ORDERING TEMPERATURE OF A HEISENBERG MONOLAYER WITH WEAK ANISOTROPY

The goal is the temperature at which a square layer of exchange-coupled spins loses its spontaneous magnetisation. The result is

k_B T_c ≃ (4πJ S(S+1)/3) / ln(32J/Δ) for Δ ≪ J,

where Δ measures the magnon gap. At each "Predict" line, cover the text below it and write down your own next step first.

1. PREMISES AND CONVENTIONS

Spins of quantum number S sit on an infinite square lattice with spacing a. Spin operators are dimensionless:

[S⁺, S⁻] = 2Sᶻ, [S⁺, Sᶻ] = −S⁺.

Each nearest-neighbour bond is counted once in the Hamiltonian

H = −Σ_bonds (J S_i·S_j + λ Sᶻ_i Sᶻ_j), with J > 0 and λ > 0.

The term in λ makes z the easy axis. Dipolar coupling and any coupling to the substrate are left out of the model.

The thermal state is the one selected by a vanishingly small field along +z. Its mean spin σ = ⟨Sᶻ_i⟩ is the same on every site. The ordering temperature T_c is the temperature at which σ falls to zero.

The random-phase approximation is one further premise: in the equation of motion of S⁺_i, each operator Sᶻ is replaced by its mean σ. Everything below follows from these premises.

2. THE MAGNON ENERGY

Write the exchange on a bond as

S_i·S_j = Sᶻ_i Sᶻ_j + ½(S⁺_i S⁻_j + S⁻_i S⁺_j).

Predict: which products remain in [S⁺_i, H]?

The commutator with Sᶻ_i gives −S⁺_i, and the commutator with S⁻_i gives 2Sᶻ_i. S⁺_i commutes with itself and with all operators of other sites. Summing over the four neighbours j of site i gives

[S⁺_i, H] = Σ_j [(J+λ) Sᶻ_j S⁺_i − J Sᶻ_i S⁺_j].

Now use the random-phase premise:

[S⁺_i, H] → σ Σ_j [(J+λ) S⁺_i − J S⁺_j].

This is linear and invariant under lattice translations, so plane waves solve it. Define

S⁺_k = Σ_i exp(−ik·r_i) S⁺_i.

A shift to the neighbour at r_i + d multiplies the plane-wave sum by exp(ik·d). The four neighbours together give 2cos θ₁ + 2cos θ₂, with θ₁ = k_x a and θ₂ = k_y a. Hence

[S⁺_k, H] = E_k S⁺_k, E_k = σ w_k,

w_k = Δ + 2J(2 − cos θ₁ − cos θ₂), Δ = 4λ.

At k = 0 the energy is σΔ. The gap is therefore proportional to the mean spin, and Δ itself does not depend on temperature.

3. FROM ENERGIES TO THERMAL AVERAGES

Let A be an operator with [A, H] = E A, let B be any operator, and set β = 1/(k_B T).

Predict: how are ⟨BA⟩ and ⟨AB⟩ related?

From [H, A] = −E A it follows that

exp(βH) A exp(−βH) = exp(−βE) A.

Cyclic invariance of the trace then gives

⟨BA⟩ = exp(−βE) ⟨AB⟩.

Substitute ⟨AB⟩ = ⟨BA⟩ + ⟨[A, B]⟩ and solve:

⟨BA⟩ = ⟨[A, B]⟩ / (exp(βE) − 1).

Choose A = S⁺_k and B = f(Sᶻ_j) S⁻_j, where f is any function. Operators of different sites commute, so the commutator picks out site j:

⟨B S⁺_k⟩ = exp(−ik·r_j) ⟨[S⁺_j, B]⟩ / (exp(βE_k) − 1).

Multiply by exp(ik·r_j) and average over all wavevectors. The left side becomes ⟨B S⁺_j⟩, by the inverse of the plane-wave sum. The result is

⟨f(Sᶻ_j) S⁻_j S⁺_j⟩ = Φ ⟨[S⁺_j, f(Sᶻ_j) S⁻_j]⟩,

Φ = average over k of 1/(exp(βσw_k) − 1).

In the infinite layer this average is the integral over θ₁ and θ₂ from −π to π, divided by (2π)².

4. THE OCCUPATION OF THE SPIN LEVELS

Let p_m be the probability that Sᶻ_j has the value m, with m running from −S to S. Define

c_m = S(S+1) − m(m+1),

which is the eigenvalue of S⁻S⁺ in level m. The left side of the last relation is then Σ_m f(m) c_m p_m.

For the right side, S⁺ f(Sᶻ) = f(Sᶻ−1) S⁺, and S⁺S⁻ has the eigenvalue c_(m−1). After relabelling m−1 as m in the first part,

⟨[S⁺, f(Sᶻ)S⁻]⟩ = Σ_m f(m) c_m (p_(m+1) − p_m).

The sum runs from −S to S−1, since c_S = 0.

Predict: f is arbitrary. What does that imply for the probabilities?

The coefficients of each f(m) must match. For m < S the factor c_m is positive and cancels, leaving

p_m = Φ(p_(m+1) − p_m), or p_(m+1)/p_m = (1+Φ)/Φ.

The level populations form a geometric sequence, for every S. Given a trial value of σ, we can compute Φ, then the populations, and then a new mean spin

M(σ) = Σ_m m p_m.

Self-consistency requires M(σ) = σ.

A compact expression for M comes from the choice f = 1. Since [S⁺, S⁻] = 2Sᶻ,

S(S+1) − ⟨m²⟩ − M = 2ΦM.

Here ⟨m²⟩ = Σ_m m² p_m. With u = Φ + ½ this becomes

M(σ) = [S(S+1) − ⟨m²⟩] / (2u).

The identity 1/(eʸ − 1) + ½ = ½ coth(y/2) gives

u = average over k of ½ coth(βσw_k/2).

5. WHERE THE ORDERED SOLUTION ENDS

Define the lattice average

W = average over k of 1/w_k.

It is finite for Δ > 0, because w_k lies between Δ and Δ + 8J.

Predict: what happens to the level populations as σ → 0?

All magnon energies σw_k go to zero together, so Φ grows without bound. The ratio (1+Φ)/Φ tends to 1, and all 2S+1 levels become equally populated. The mean of m² over equally populated levels is S(S+1)/3. Since y coth y → 1 as y → 0, we also have

uσ → k_B T W.

Insert both limits into the expression for M:

M(σ)/σ → [S(S+1) − S(S+1)/3] / (2k_B T W) = S(S+1)/(3k_B T W).

This initial slope equals 1 at the temperature

k_B T_c = S(S+1)/(3W).

It remains to show that this is the end of the ordered phase. Two bounds are enough.

First bound: for σ > 0 the populations grow geometrically with m. The combined weight of m and −m is proportional to cosh(mx), with x = ln[(1+Φ)/Φ], and it rises with |m|. Chebyshev's sum inequality then gives ⟨m²⟩ ≥ S(S+1)/3.

Second bound: coth y > 1/y for y > 0, so u > k_B T W/σ.

Together they give, for every σ > 0,

M(σ) < σ S(S+1)/(3k_B T W) = σ T_c/T.

Predict: can M(σ) = σ have a nonzero solution at T ≥ T_c?

It cannot, because there M(σ) < σ. At T < T_c the initial slope exceeds 1, so M(σ) > σ for small positive σ. At σ = S, finite Φ leaves some population below the top level, so M(S) < S. M is continuous, and a solution therefore exists between 0 and S.

This solution goes to zero as T rises to T_c. If a sequence of solutions stayed away from zero, a convergent subsequence would have a nonzero limit. By continuity that limit would solve M(σ) = σ at T_c, which has just been excluded. T_c is thus the ordering temperature within the stated premises.

6. REDUCING THE LATTICE AVERAGE TO ONE INTEGRAL

Set δ = Δ/J and W = g(δ)/J. Then

g(δ) = (1/(2π)²) ∫∫ dθ₁ dθ₂ / (δ + 4 − 2cos θ₁ − 2cos θ₂),

with both angles running from −π to π.

For A > 2 the standard angular integral is

(1/2π) ∫ dθ₂ / (A − 2cos θ₂) = 1/√(A² − 4).

Apply it with A = δ + 4 − 2cos θ₁. Factor A² − 4 = (A−2)(A+2), and use 2 − 2cos θ = 4sin²(θ/2). The remaining integrand is even in θ, so

g(δ) = (1/π) ∫₀^π dθ / √{[δ + 4sin²(θ/2)] [δ + 4 + 4sin²(θ/2)]}.

Predict: which part of the range makes g diverge as δ → 0?

Near θ = 0 the integrand at δ = 0 behaves as 1/(2θ), whose integral diverges logarithmically. Long-wavelength magnons produce the logarithm. The constant accompanying it requires the whole range.

7. THE LOGARITHM AND ITS CONSTANT

Substitute s = sin(θ/2), so that dθ = 2ds/√(1−s²). Taking a factor 2 out of the first square root gives

πg(δ) = ∫₀¹ h_δ(s) ds / √(s² + δ/4),

h_δ(s) = 1/√[(1−s²)(δ + 4 + 4s²)].

At δ = 0 this function is h₀(s) = 1/(2√(1−s⁴)), and h₀(0) = ½.

Predict: how can the divergent part be separated from the finite part?

Split h_δ into three pieces:

h_δ = ½ + (h₀ − ½) + (h_δ − h₀).

First piece. The integral is elementary:

½ ∫₀¹ ds/√(s² + δ/4) = ½ arsinh(2/√δ).

For large argument, arsinh z = ln(2z) + o(1), where o(1) denotes a term that vanishes in the limit. The piece is therefore

½ ln(4/√δ) + o(1) = ¼ ln(16/δ) + o(1).

Second piece. Here h₀ − ½ ≥ 0, and the integrand increases as δ falls. Monotone convergence allows the limit to be taken inside the integral:

½ ∫₀¹ [1/√(1−s⁴) − 1] ds/s.

With v = s², ds/s = dv/(2v), and this becomes

¼ ∫₀¹ [1/√(1−v²) − 1] dv/v.

Now put v = sin φ. The integral without its prefactor turns into

∫₀^(π/2) (1−cos φ)/sin φ dφ = ∫₀^(π/2) tan(φ/2) dφ = ln 2.

The second piece therefore tends to ¼ ln 2.

Third piece. For X = 4 + 4s² ≥ 4,

0 ≤ 1/√X − 1/√(X+δ) ≤ δ/(2X^(3/2)) ≤ δ/16.

Since 1/√(s² + δ/4) ≤ 2/√δ and ∫₀¹ ds/√(1−s²) = π/2, the magnitude of this piece is at most

(δ/16)(2/√δ)(π/2) = π√δ/16.

It vanishes as δ → 0.

Predict: what single logarithm do the pieces form?

Their sum is ¼ ln(16/δ) + ¼ ln 2, so

g(δ) = (1/4π) ln(32/δ) + o(1).

8. THE ORDERING TEMPERATURE

Before expanding in δ, the random-phase result is

k_B T_c = S(S+1)J / [3g(Δ/J)].

Insert the small-δ form of g and drop its vanishing remainder:

k_B T_c ≃ (4πJ S(S+1)/3) / ln(32J/Δ).

The sign ≃ means that the ratio of the two sides tends to 1 as Δ/J → 0.

Predict: what happens to T_c if Δ is divided by ten at fixed J?

Invert the formula:

1/(k_B T_c) ≃ 3 ln(32J/Δ) / [4πJ S(S+1)].

Each division of Δ by ten adds the same amount, 3 ln 10/[4πJ S(S+1)], to 1/(k_B T_c). The ordering temperature thus goes to zero as Δ → 0, but only as the inverse of a logarithm.

The plot below shows k_B T_c in units of J S(S+1), a scale on which both the full random-phase result and the closed formula are the same for every S. The curves merge towards small Δ/J, where they fall only slowly. At Δ = J the closed formula lies 7.9 % below the full result, and the gap widens for larger Δ/J.

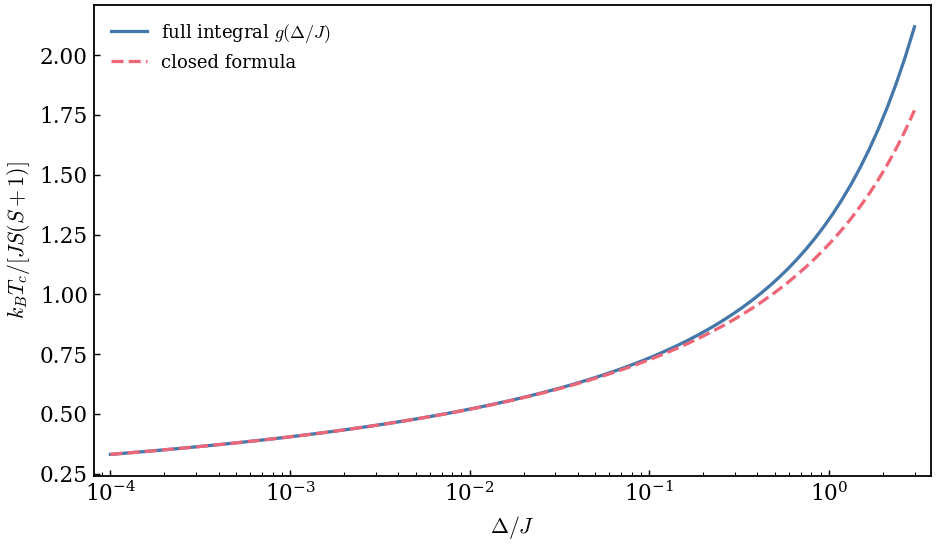

9. NUMERICAL ILLUSTRATION: A MODEL OF Co(001) ON Cu

Take one layer of magnetic sites in the square arrangement of an fcc (001) plane, as a model of a Co(001) monolayer on Cu. The spin is assumed to be S = 1. The exchange is fitted to two made-up magnon energies in the limit T → 0:

E(0, 0) = 0.1 meV,
E(π/a, 0) = 80 meV.

Predict: which value of σ belongs in E_k for this fit?

As T → 0 with σ near S, the gap makes Φ vanish. The population ratio (1+Φ)/Φ diverges and the top level m = S takes all the weight, so σ → S. At the two wavevectors the dispersion gives

E(0, 0) = SΔ,
E(π/a, 0) = S(Δ + 4J).

Solve for the parameters:

Δ = E(0, 0)/S = 0.100 meV,
J = [E(π/a, 0) − E(0, 0)]/(4S) = 20.0 meV.

Their ratio is Δ/J = 0.00501, and the logarithm is ln(32J/Δ) = 8.76. The closed formula gives

T_c = 221.6 K.

The integral for g(Δ/J) from section 6, evaluated without the small-δ expansion, gives

T_c = 221.7 K.

With the same J and a gap parameter ten times smaller, the closed formula gives

T_c = 175.5 K.

The tenfold reduction of Δ thus multiplies the ordering temperature of this model by 0.792. These temperatures belong to the model with its assumed spin and made-up magnon energies.